# Energy trapping: reading a plate backwards

**Student:** I have two resonances of a partly electroded PZT plate. You say they tell me how short the electrode must be to trap a single symmetric mode. I see two peaks, not a length.

**Lecturer:** Let's fix the data first. They are made for this exercise and rounded as readings would be. The errors are independent standard uncertainties.

| quantity | value | uncertainty |
|---|---|---|
| cutoff of the bare plate, $f_s$ | 11.800 MHz | 0.005 MHz |
| lowest symmetric trapped mode, $f_0$ | 10.700 MHz | 0.005 MHz |
| next symmetric trapped mode, $f_1$ | 11.516 MHz | 0.005 MHz |
| electrode length, $l$ | 0.600 mm | 0.005 mm |
| plate thickness, $t$ | 0.100 mm | 0.001 mm |
| electrode to plate mass ratio, $R$ | 0.020 | 0.002 |

The unknowns are the cutoff $f_e$ under the electrode, the dispersion constant $M$ and the coupling $K$.

**Student:** Which model?

**Lecturer:** A thickness-shear plate of density $\rho$ and shear stiffness $c$ at constant electric displacement, in its fundamental, $n=1$. A strip electrode covers both faces for $|x|<l/2$, nothing varies along the strip, and the bare plate extends far beyond it. The electrodes are shorted at resonance. With $\omega=2\pi f$ and the same $M>0$ in both regions,

$$\omega^2=\omega_e^2+\frac{M}{\rho}k^2\ \text{(inside)},\qquad \omega^2=\omega_s^2-\frac{M}{\rho}\gamma^2\ \text{(outside)}.$$

A symmetric mode is $\cos kx$ inside and decays as $e^{-\gamma|x|}$ outside. Continuity of $u$ and $M\,du/dx$ at the edge gives $k\tan(kl/2)=\gamma$.

**Student:** Why bother? The lowest mode sits under the electrode, so $f_e=f_0$.

**Lecturer:** That would need $k=0$, hence $\gamma=0$, and then nothing is trapped. Put $\theta=kl/2$ and add the two dispersion relations:

$$\frac{\theta}{|\cos\theta|}=V,\qquad V^2=\frac{\rho l^2}{4M}\left(\omega_s^2-\omega_e^2\right).$$

Since $\tan\theta$ must be positive, the lowest mode has $0<\theta_0<\pi/2$ and the next $\pi<\theta_1<3\pi/2$. The second exists if $V>\pi$. That is your length:

$$l_c=\frac{\pi l}{V}.$$

For $l\le l_c$ there is no trapped symmetric inharmonic mode.

**Student:** But $V$ contains both things I don't know.

**Lecturer:** A ratio removes one. Let $q_j=f_s^2-f_j^2$. The outside relation gives $q_j=(f_s^2-f_e^2)\sin^2\theta_j$, so

$$r=\frac{q_1}{q_0}=\frac{\sin^2\theta_1}{\sin^2\theta_0}.$$

Write $\theta_1=\pi+\beta$. Then $\sin\theta_0=\sin\beta/\sqrt r$, and equality of the two expressions for $V$ demands

$$(\pi+\beta)\cos\theta_0-\theta_0\cos\beta=0.$$

The left side is positive at $\beta=0$ and negative at $\sin\beta=\sqrt r$, so a root lies between.

**Student:** Perhaps several roots.

**Lecturer:** Differentiate $\theta_j=V|\cos\theta_j|$. With $w_j=\theta_j\tan\theta_j$,

$$s_j\equiv\frac{d\ln\sin^2\theta_j}{d\ln V}=\frac{2\theta_j^2}{w_j(1+w_j)},\qquad \frac{d\ln r}{d\ln V}=s_1-s_0\equiv S.$$

Here $\theta_1>\theta_0$, and $w_j=\sqrt{V^2-\theta_j^2}$ makes $w_1<w_0$. So $S>0$: $r$ rises with $V$, and one $r$ fixes one $V$. The data give $r=$ 0.268, $\beta=$ 0.516 and $V=$ 4.20.

**Student:** And the cutoff?

**Lecturer:** From $f_s^2-f_e^2=q_1/\sin^2\beta$ we get $f_e=$ 10.584 MHz. Your shortcut would have missed by 0.12 MHz, more than ten times the reading error. Define $D$ by $f_e=f_s(1-D)$. Since $c/\rho=4t^2f_s^2$,

$$D=1-\frac{f_e}{f_s},\qquad \frac{M}{c}=\frac{\pi^2l^2}{4t^2V^2}\,D(2-D).$$

So $D=$ 0.1030, $M/c=$ 0.98 and $l_c=$ 0.448 mm. Your electrode is too long.

The lowest symmetric mode stays trapped at every electrode length plotted, whereas the next one is trapped only beyond $l_c$. The plot shows how far each lies below the bare-plate cutoff as $l$ varies, with $f_s=$ 11.800 MHz, $f_e=$ 10.584 MHz, $M/c=$ 0.98 and $t=$ 0.100 mm held fixed. Where the $j=1$ curve runs along zero there is no such trapped mode, and your two readings stand to the right of that stretch.

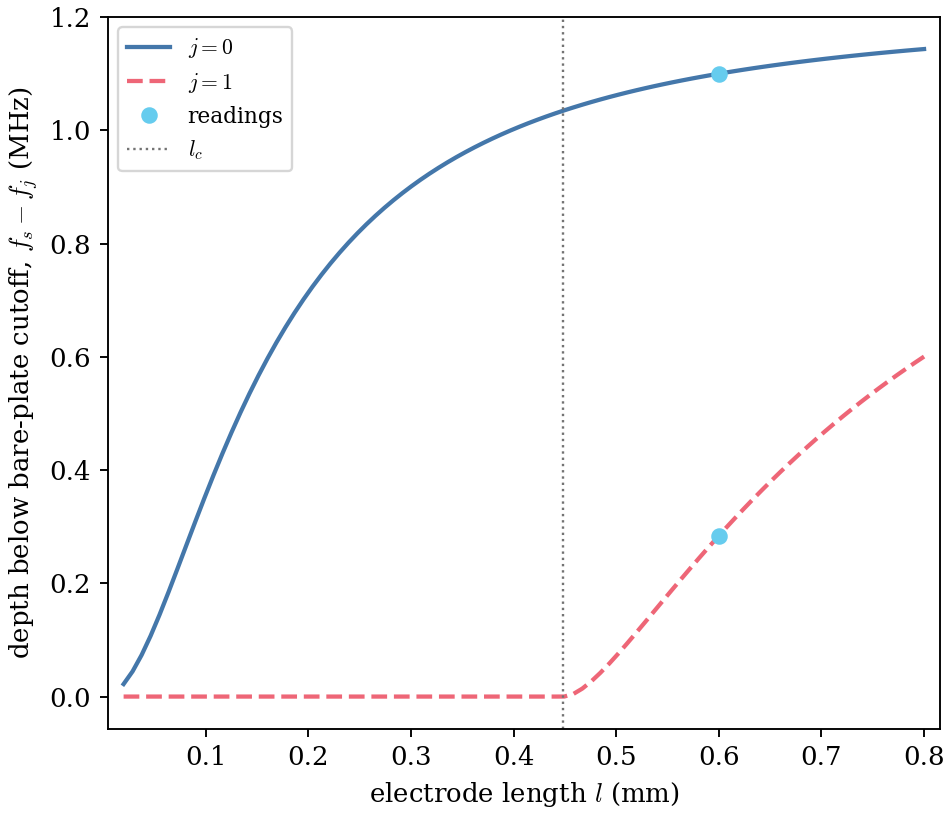

**Student:** My notes have Bechmann's criterion as $l/t<(1/n)\sqrt{2M/(cD)}$. That isn't what you used.

**Lecturer:** For odd order $n$, $\omega_s=(n\pi/t)\sqrt{c/\rho}$, and $V=\pi$ becomes

$$\frac{l_c}{t}=\frac2n\sqrt{\frac{M}{cD(2-D)}}.$$

Replace $2-D$ by 2 and you have your notes. That multiplies the length by $\sqrt{1-D/2}$, so it errs towards a shorter electrode. Here it gives 0.437 mm.

**Student:** Then $D=R+K^2/(n\pi/2)^2$ hands me $K$ directly.

**Lecturer:** To first order in $D$. Let's see what it came from. Take the thickness along $y$, with stress $T=cu'-h\mathcal D$ and field $E=-hu'+\mathcal D/\varepsilon$, where $h$ is the piezoelectric constant, $\mathcal D$ the electric displacement and $\varepsilon$ the permittivity at constant strain. Define $K^2=h^2\varepsilon/c$. At cutoff $u\propto\sin\eta y$ with $\omega^2=c\eta^2/\rho$, and $\mathcal D$ is uniform in $y$.

Zero voltage fixes $\mathcal D=2\varepsilon h\,u(t/2)/t$. Each electrode is a thin mass $m'$ per area, so $T(t/2)=\omega^2m'u(t/2)$. With $X=\eta t/2$ and $R=2m'/(\rho t)$,

$$X\cot X=K^2+RX^2,\qquad X=\frac{n\pi}{2}(1-D).$$

For small $D$ the left side is $n^2\pi^2D/4$, and your formula follows. Without that step, $K=$ 0.436; your formula gives 0.453.

**Student:** With readings this rough, can you tell those apart?

**Lecturer:** Propagate and see, to first order in the errors. For the frequencies,

$$\delta\ln q_j=\frac{2f_s^2\,\delta\ln f_s-2f_j^2\,\delta\ln f_j}{q_j},\qquad \delta\ln V=\frac{\delta\ln q_1-\delta\ln q_0}{S}.$$

**Student:** So I add the errors of $q_1$ and $q_0$ in squares?

**Lecturer:** No, both contain $f_s$. Collect the coefficient of each reading first, then add squares. For $V$ the coefficients of $\delta\ln f_s$, $\delta\ln f_0$ and $\delta\ln f_1$ are 7.63, 2.29 and −9.92. They sum to zero, because scaling all three frequencies leaves $r$ unchanged. The coefficient of $\delta\ln f_1$ is the largest in size, since it must balance the other two, which have the same sign.

The result is $\sigma_V/V=$ 0.55 %, and

$$\left(\frac{\sigma_{l_c}}{l_c}\right)^2=\left(\frac{\sigma_l}{l}\right)^2+\left(\frac{\sigma_V}{V}\right)^2.$$

**Student:** And the others?

**Lecturer:** Let $G=1-(f_e/f_s)^2=D(2-D)$. Since $G=q_0/(f_s^2\sin^2\theta_0)$,

$$\delta\ln G=\delta\ln q_0-2\,\delta\ln f_s-s_0\,\delta\ln V,\qquad \delta D=\frac{G\,\delta\ln G}{2(1-D)},$$

$$\delta\ln\frac Mc=\delta\ln G-2\,\delta\ln V+2\,\delta\ln l-2\,\delta\ln t.$$

For the coupling, $\delta\ln X=-\delta D/(1-D)$ and

$$K\,\delta K=\frac12\left(X\cot X-\frac{X^2}{\sin^2X}-2RX^2\right)\delta\ln X-\frac12X^2\,\delta R.$$

Again, collect by reading before squaring:

| inferred | value | uncertainty |
|---|---|---|
| $D$ | 0.1030 | 0.0006 |
| $M/c$ | 0.98 | 0.03 |
| $K$ | 0.436 | 0.005 |
| $l_c$ | 0.448 mm | 0.004 mm |

**Student:** So the first-order shortcuts shift both $K$ and $l_c$ by more than their uncertainties.

**Lecturer:** Yes, with these data. And the separate error contributions tell you what to measure better. The error of $K$ comes mostly from $R$, so weigh the electrodes again. The error of $l_c$ comes more from the electrode length than from the frequencies, so measure the length again.

**Student:** And $t$?

**Lecturer:** It enters $M/c$, but $l_c=\pi l/V$ doesn't contain it. You can set the electrode length without knowing how thick the plate is.